\section*{Response of the sampled local Schr\"odinger equation for Li$^+$}

\subsection*{Result}

Atomic units are used (hartree $E_\mathrm{h}$, bohr). Two electrons and a fixed point nucleus of charge $Z$ have the nonrelativistic Hamiltonian
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}},
\end{equation}
taken on real, spatially symmetric S functions. Its two lowest levels are $E_0<E_1$. Let $\phi_1,\dots,\phi_M$ be linearly independent functions in its domain. The Ritz problem, with matrices $\mathbf H_{ij}=\int\phi_iH\phi_j$ and $\mathbf S_{ij}=\int\phi_i\phi_j$, has a lowest root $E$, assumed simple, and a normalized function $\psi=\sum_ic_i\phi_i$. The local energy and its variance are
\begin{equation}
E_L=\frac{H\psi}{\psi},\qquad \sigma^2=\int[(H-E)\psi]^2 .
\end{equation}

The local Schr\"odinger equation demands $H\tilde\psi=\tilde E\tilde\psi$, with $\tilde\psi=\sum_i\tilde c_i\phi_i$, at $N$ configurations $x_\mu$ off the Coulomb singularities. With weights $w_\mu>0$ these conditions are contracted to
\begin{equation}\label{eq:lse}
B^TA\,\tilde c=\tilde E\,B^TB\,\tilde c,\qquad
A_{\mu i}=\sqrt{w_\mu}\,(H\phi_i)(x_\mu),\quad
B_{\mu i}=\sqrt{w_\mu}\,\phi_i(x_\mu),
\end{equation}
where $B$ is assumed to have full column rank.

\begin{enumerate}
\item If the basis spans an eigenfunction of $H$, its eigenvalue is a root of \eqref{eq:lse} for any points and weights. Otherwise the lowest root need not lie above $E_0$.
\item Let $\psi\neq0$ almost everywhere, draw the points independently from $\psi^2$, and set $w_\mu=\psi(x_\mu)^{-2}$. As $N\to\infty$, one root obeys, in probability,
\begin{equation}\label{eq:first}
\tilde E-E=\frac1N\sum_\mu\,[E_L(x_\mu)-E]+o(N^{-1/2}).
\end{equation}
It is asymptotically normal about $E$, with the scatter
\begin{equation}\label{eq:scatter}
\Delta=\sigma/\sqrt N .
\end{equation}
\item If $E<\beta\le E_1$, the integrals give Temple's bracket
\begin{equation}\label{eq:temple}
E-W\le E_0\le E,\qquad W=\frac{\sigma^2}{\beta-E}.
\end{equation}
\end{enumerate}

\subsection*{Proof}

1. An eigenfunction with coefficients $v$ and eigenvalue $\varepsilon$ satisfies $Av=\varepsilon Bv$ row by row, hence \eqref{eq:lse}. For the second part take one point and the single function $e^{-\zeta(r_1+r_2)}$ with $0<\zeta<Z$. Then
\begin{equation}
\tilde E=-\zeta^2+(\zeta-Z)\Bigl(\frac1{r_1}+\frac1{r_2}\Bigr)+\frac1{r_{12}},
\end{equation}
which tends to $-\infty$ as $r_1\to0$.

2. The weights cancel the sampling density, so the law of large numbers gives $B^TA/N\to\mathbf H$ and $B^TB/N\to\mathbf S$. Since $E$ is simple, $\tilde E\to E$ and, suitably normalized, $\tilde c\to c$. Multiplying \eqref{eq:lse} by $c^T$ gives
\begin{equation}\label{eq:identity}
\tilde E-E=\frac{\sum_\mu w_\mu\,[\psi\,(H-E)\tilde\psi](x_\mu)}{\sum_\mu w_\mu\,[\psi\tilde\psi](x_\mu)} .
\end{equation}
The denominator divided by $N$ tends to 1. Each variable $w\psi(H-E)\phi_j$ has mean zero by the Ritz equations and the finite variance $\int[(H-E)\phi_j]^2$, so its sum is of order $N^{1/2}$. Replacing $\tilde c$ by $c$ therefore changes the numerator by $o(N^{1/2})$, which proves \eqref{eq:first}. The remaining terms $E_L-E$ are independent, with mean zero and variance $\sigma^2$, and the central limit theorem gives \eqref{eq:scatter}.

3. The product $(\varepsilon-E_0)(\varepsilon-\beta)$ is nonnegative for every $\varepsilon$ in the spectrum. Averaging over the spectral distribution of $\psi$ gives $\sigma^2+(E-E_0)(E-\beta)\ge0$, the lower bound. The upper bound is the variational principle.

\subsection*{The Li$^+$ function of order 3}

Put $s=Z(r_1+r_2)$, $t=Z(r_1-r_2)$ and $u=Zr_{12}$. The initial function is $e^{-s}$, with an exponent assumed equal to $Z$. Free-complement functions of order 3 are defined here by the scaling function $g=r_1+r_2+r_{12}$ alone, as the symmetrized terms of $g^je^{-s}$ with $0\le j\le3$. They span the same space as the 13 functions
\begin{equation}
\phi=s^lt^mu^ne^{-s},\qquad l,m,n\ge0,\quad m\ \text{even},\quad l+m+n\le3 .
\end{equation}
Differentiation gives
\begin{equation}\label{eq:action}
\begin{split}
\frac{H\phi}{Z^2\phi}={}&-1-\frac{l(l-1)}{s^2}+\frac{2l}{s}-\frac{m(m-1)}{t^2}-\frac{n(n+1+2m)}{u^2}\\
&-\frac{4(l-m)}{s^2-t^2}-\frac{2n(l-m-s)(u^2-t^2)}{u^2(s^2-t^2)}+\frac1{Zu}.
\end{split}
\end{equation}
The volume element is proportional to $u(s^2-t^2)\,ds\,dt\,du$ on $0\le t\le u\le s$. Since $u(s^2-t^2)e^sH\phi$ is a polynomial, $\mathbf H$, $\mathbf S$ and $\sigma^2$ reduce to the integrals
\begin{equation}\label{eq:int}
\int\frac{s^at^bu^{k-1}e^{-2s}}{s^2-t^2}\,ds\,dt\,du
=\frac{(\nu-1)!}{2^\nu}\,
\frac{\Psi\bigl(\frac{b+k+1}2\bigr)-\Psi\bigl(\frac{b+1}2\bigr)}{2k},
\end{equation}
where $\nu=a+b+k$, $\Psi$ is the digamma function and $k=0$ is taken as a limit.

Because $1/r_{12}$ is positive, the min--max principle places $E_1$ above the $1s2s$ level of two noninteracting electrons. Thus $\beta=-5Z^2/8$ is admissible. For $Z=3$ one obtains $E=-7.27983\,E_\mathrm{h}$ and $\sigma=0.0989\,E_\mathrm{h}$, and Temple's lower bound is $-7.2857\,E_\mathrm{h}$. The reference sample has $N=1000000$ points.

\subsection*{Question}

In which direction, and by how much, does the scatter respond when
\begin{itemize}
\item[(a)] the number of points is quadrupled;
\item[(b)] the nuclear charge is raised to $Z=4$, the exponent following it;
\item[(c)] all functions containing $r_{12}$ are deleted?
\end{itemize}
In each case the points are drawn from the Ritz function of the problem at hand. Further, how does the sampled energy respond when
\begin{itemize}
\item[(d)] one point with $r_1=r_2=1/Z$, $r_{12}=0.005$ bohr and weight $\psi^{-2}$ is added to a reference sample whose sums are taken to equal $N$ times the integrals?
\end{itemize}

\subsection*{Answer by reasoning}

(a) The scatter halves, by \eqref{eq:scatter}. The quantities $E$, $\sigma$ and $W$ do not depend on the points and stay fixed.

(b) The scatter rises, by the factor $1.33$ to leading order in $1/Z$. In \eqref{eq:action} the charge enters the right side through $1/(Zu)$ alone. Without that term $e^{-s}$ is an eigenfunction, so $\sigma$ vanishes and the root $-Z^2$ does not scatter. A simple Ritz root and its vector are analytic in $1/Z$. The residual of $H/Z^2$ is therefore of first order in $1/Z$, and
\begin{equation}\label{eq:largeZ}
\sigma=\sigma_1Z\,[1+O(1/Z)],
\end{equation}
with a constant $\sigma_1$ fixed by the first-order change of the Ritz vector.

(c) The scatter rises, because nothing is left to cancel the angular dependence of the repulsion. Let $r_>$ be the larger of $r_1$ and $r_2$. For $\psi=\psi(r_1,r_2)$,
\begin{equation}
(H-E)\psi=f(r_1,r_2)+\Bigl(\frac1{r_{12}}-\frac1{r_>}\Bigr)\psi ,
\end{equation}
where $f$ collects the terms independent of the angle between the electrons. The average of $1/r_{12}$ over that angle is $1/r_>$, so the two parts are orthogonal and
\begin{equation}
\sigma^2=\int f^2+\bigl\langle r_{12}^{-2}\bigr\rangle-\bigl\langle r_>^{-2}\bigr\rangle .
\end{equation}
For an estimate, drop $f$ and take the averages with $e^{-s}$. They are $2Z^2/3$ and $Z^2/2$, so $\sigma\approx Z/\sqrt6=1.22\,E_\mathrm{h}$. The predicted factor in the scatter is $12.4$.

(d) The sign of the shift is set by the error in the electron--electron cusp. In \eqref{eq:identity} the original points contribute zero to the numerator, by the Ritz equations. To first order in $1/N$ the new point shifts the root by $(E_L-E)/N$. At $t=0$ the terms of \eqref{eq:action} that make $H\psi$ diverge as $u\to0$ are the repulsion and the $u^{-2}$ term of the functions with $n=1$. Keeping these gives
\begin{equation}\label{eq:cusp}
\tilde E-E\approx\frac{1-2\kappa}{Nr_{12}},\qquad
\kappa=\frac{\partial\ln|\psi|}{\partial r_{12}}\bigg|_{r_{12}=0}.
\end{equation}
This shift is upward if $\kappa$ falls short of the cusp value $1/2$ and downward if $\kappa$ exceeds it.

\subsection*{Answer by calculation}

Solving each Ritz problem with \eqref{eq:action} and \eqref{eq:int} gives the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $E/E_\mathrm{h}$ & $\sigma/E_\mathrm{h}$ & $\Delta/\mu E_\mathrm{h}$ & $W/E_\mathrm{h}$\\
\hline
Reference & $-7.27983$ & $0.0989$ & $98.9$ & $0.00591$\\
(a) $4N$ points & $-7.27983$ & $0.0989$ & $49.5$ & $0.00591$\\
(b) $Z=4$ & $-13.65546$ & $0.150$ & $150.0$ & $0.00615$\\
(c) 6 functions, $n=0$ & $-7.25113$ & $1.12$ & $1115.7$ & $0.765$\\
\hline
\end{tabular}
\end{center}

In (b) the scatter grows by the factor $1.52$, against the predicted $1.33$. The ratio $\sigma/Z$ is $0.0330\,E_\mathrm{h}$ before the change and $0.0375\,E_\mathrm{h}$ after it; its limit in \eqref{eq:largeZ} is $\sigma_1=0.0558\,E_\mathrm{h}$.

In (c) the scatter grows by the factor $11.3$, against the predicted $12.4$. Restoring the reference scatter takes $127$ times as many points. Temple's bracket widens by the factor $129$, whatever the number of points.

In (d), with $p_i=\phi_i/\psi$ and $q_i=H\phi_i/\psi$ at the added point, \eqref{eq:lse} becomes the nonsymmetric problem
\begin{equation}\label{eq:rankone}
\bigl(\mathbf H+pq^T/N\bigr)\tilde c=\tilde E\,\bigl(\mathbf S+pp^T/N\bigr)\tilde c .
\end{equation}
The order-3 function has $\kappa=0.460$ at $r_1=r_2=1/Z$, so \eqref{eq:cusp} predicts a shift of $16.0\,\mu E_\mathrm{h}$. The full local energy gives $(E_L-E)/N=15.4\,\mu E_\mathrm{h}$. The root of \eqref{eq:rankone} is shifted by $15.3\,\mu E_\mathrm{h}$, with the sign of $1-2\kappa$.

The step from \eqref{eq:rankone} to \eqref{eq:cusp} keeps only the first order in $1/N$ and only the divergent terms of $E_L$; the plot tests both approximations by varying $r_{12}$ of the added point at fixed $r_1=r_2=1/Z$, $Z=3$ and $N=1000000$. Near $r_{12}=0.005$ bohr the full root, the first-order shift and the cusp term nearly coincide and fall as $1/r_{12}$. At larger distances the finite terms of $E_L$ bring the shift below the cusp term, while at the smallest distances the single point is no longer a small perturbation and the root departs from the first-order result.

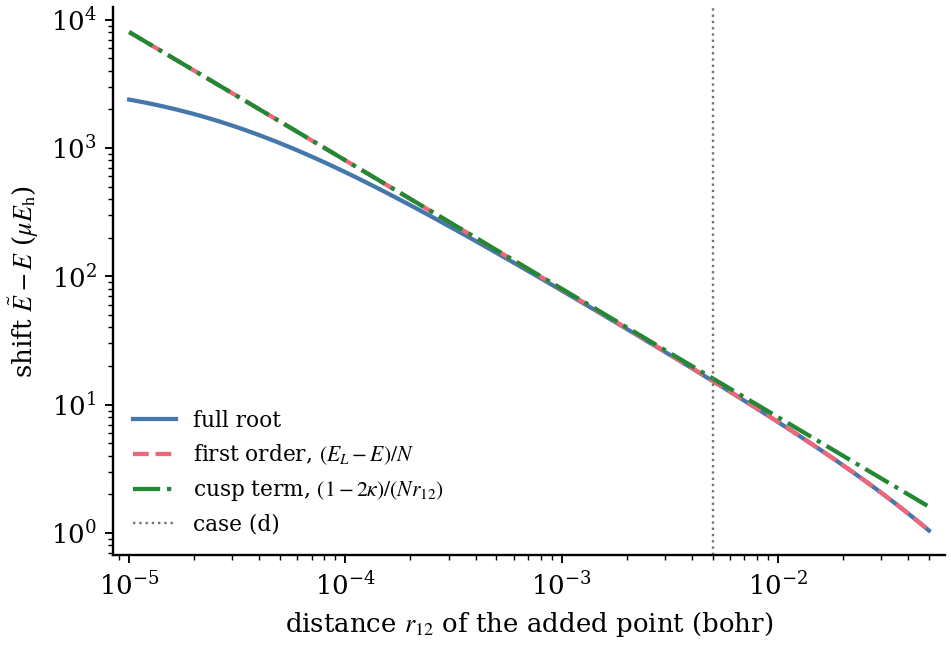

